For a positively charged carbon antisite-vacancy pair in SiC, modelled as one electron spin 1/2 coupled to a single $^{13}$C nucleus, the hyperfine interaction separates the levels even without a magnetic field. How much a stray field disturbs two of these gaps is shown in Fig. 1. The hyperfine constants are round model values, not computed for this defect.

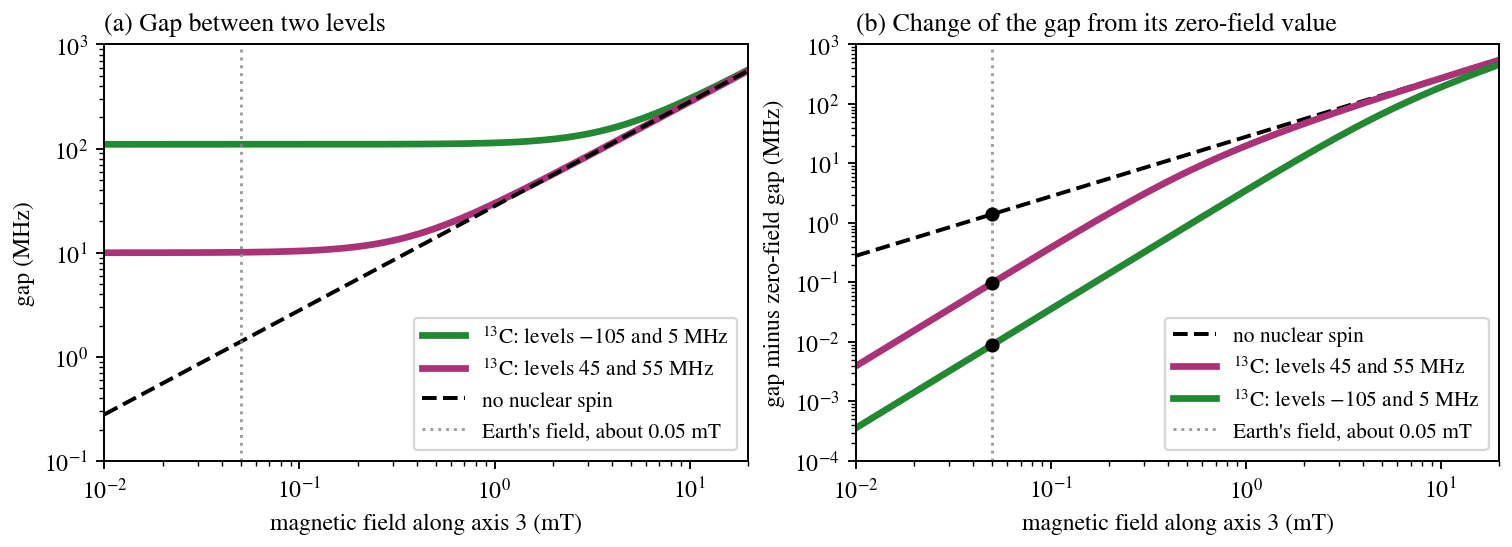

**Figure 1.** Effect of a magnetic field along hyperfine axis 3 on two level pairs, labelled by their zero-field energies. (a) Gap. (b) Gap minus its zero-field value; black dots mark the Earth's field. Dashed: the same electron spin without a nuclear spin. Model hyperfine constants: 100, 120 and 200 MHz along axes 1, 2 and 3.

In the Earth's field, the dots in Fig. 1b are each separated by roughly a factor of ten, and the widest gap moves least. The solid curves rise there twice as steeply as the dashed one: the electron spin averages to zero in each zero-field state, so the field acts only by mixing the two levels. With the electron Zeeman frequency $\nu_e$ and zero-field gap $\Delta_0$, the gap is $\sqrt{\Delta_0^2+\nu_e^2}$, and its weak-field shift is $\nu_e^2/(2\Delta_0)$. Inserting the height of the top dot for $\nu_e$ and $\Delta_0=110$ MHz reproduces the lowest dot, a change of less than one part in $10^4$. The nuclear Zeeman frequency, about 2600 times smaller than $\nu_e$, is neglected in this estimate.

The field takes over once $\nu_e$ exceeds $\Delta_0$. In Fig. 1a this happens where the dashed line climbs past the height of a plateau: near 0.4 mT for the magenta pair, and at a field eleven times higher for the green. At 20 mT the roles are reversed. There $\nu_e\approx560$ MHz, and the 110 MHz zero-field splitting adds only $\Delta_0^2/(2\nu_e)\approx11$ MHz to the green gap, about 2%.